# Screening of a charged vacancy

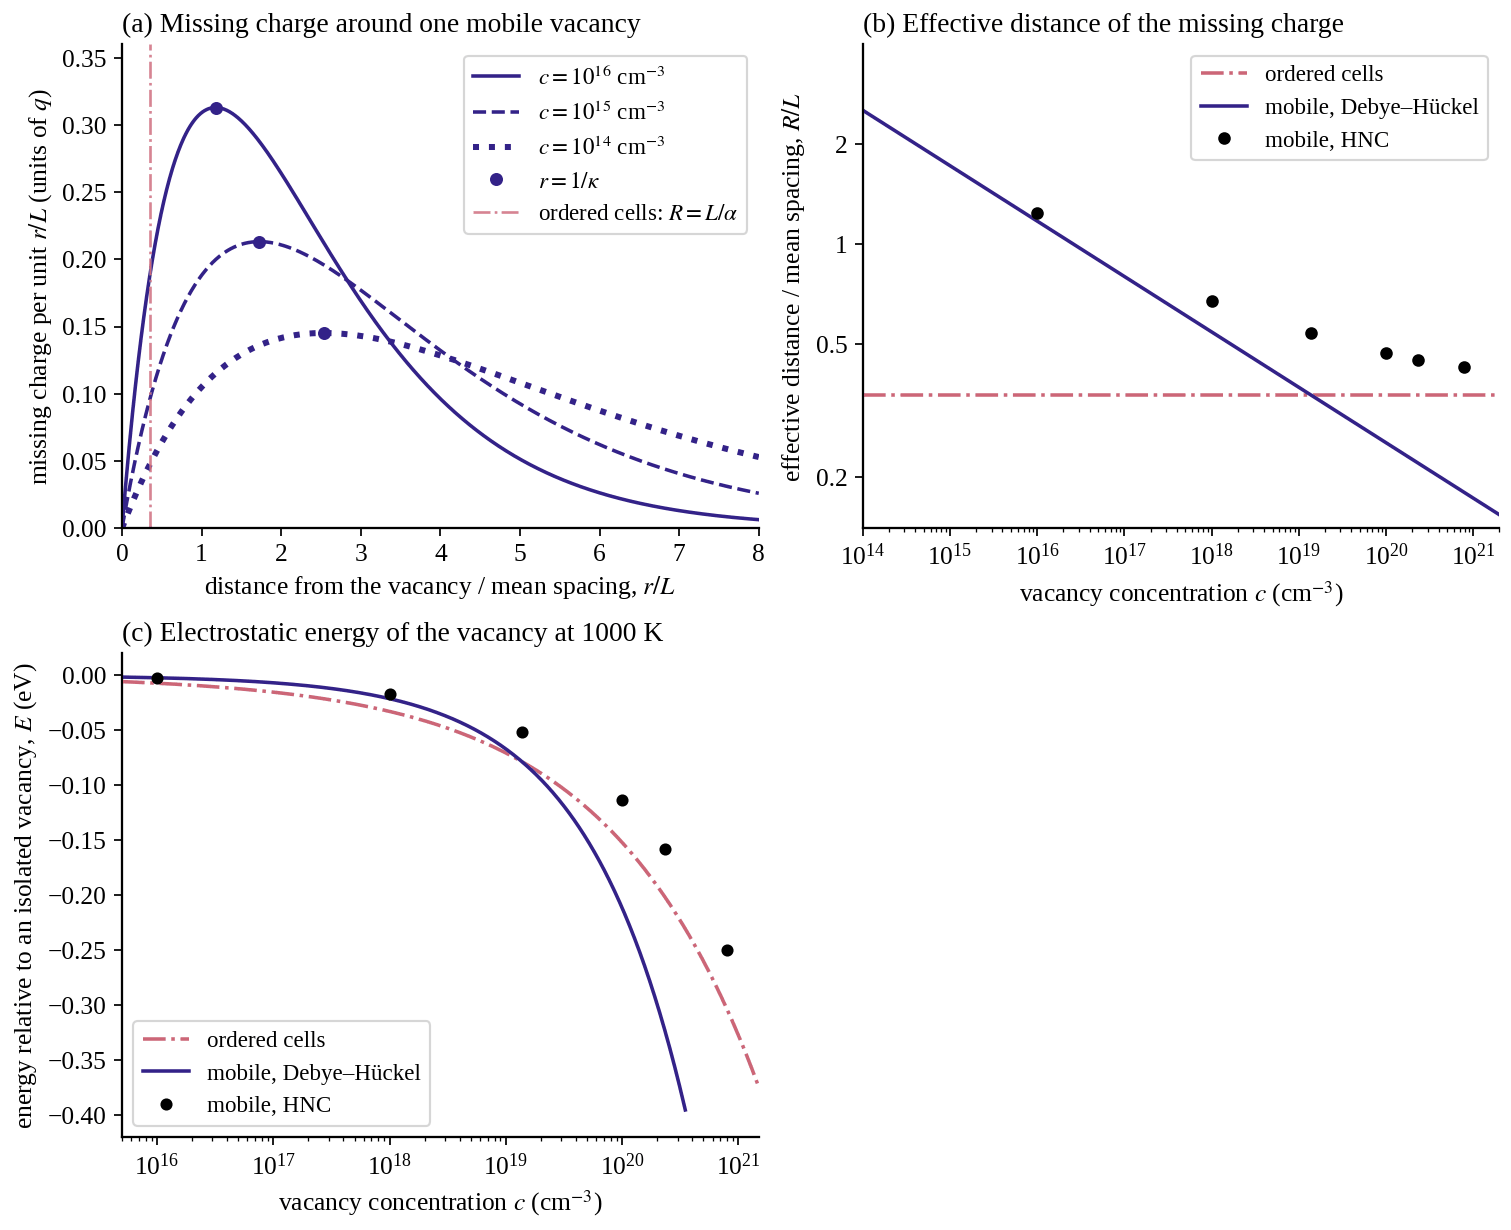

A mobile charged vacancy repels others of its kind, leaving a surrounding deficit equal to one vacancy charge $q$. The example follows one doubly charged oxygen vacancy at 1000 K as the concentration $c$ around it rises. The model oxide has a dielectric constant $\varepsilon=25$, and a uniform background replaces the compensating electrons. Their binding to vacancies is therefore absent, so the upper concentrations are not quantitative for a real oxide.

In panel (a), calculated with linear Debye–Hückel theory, the deficit begins as the broad dotted hump. As $c$ rises, its peak moves inward even when distance is measured in mean spacings $L=c^{-1/3}$. The peak lies at the screening length $1/\kappa$, which in this theory is also the effective distance $R$ of the missing charge. The vacancy's electrostatic energy is

$$E=-\frac{q^2}{2\varepsilon R}=-\frac{1.152\ \text{eV Å}}{R}.$$

At $10^{18}$ cm$^{-3}$, $L$ is 100 Å. Multiplying this by the height of the black point in panel (b) gives $R$, and the formula then gives about $-0.017$ eV, the black point in panel (c). These points come from the hypernetted-chain (HNC) approximation, which retains correlations that the linear theory omits. Vacancies locked into a simple cubic array, as in a periodic supercell, would have about twice this energy lowering at the same concentration.

With further crowding, the black points in panel (b) level off while the blue line keeps falling. Electrostatics sets a floor: no arrangement of equal point charges in a uniform background can have $R/L$ below about 0.345. This lies just beneath the red line of the ordered array, so the linear theory becomes impossible soon after the two lines cross.

The levelling also changes the concentration law. While $R/L$ falls as $c^{-1/6}$, the energy lowering grows as $c^{1/2}$; as $R/L$ approaches a constant, the growth tends to $c^{1/3}$. The vacancy thus approaches the scaling of a lattice while its neighbours remain a mobile fluid.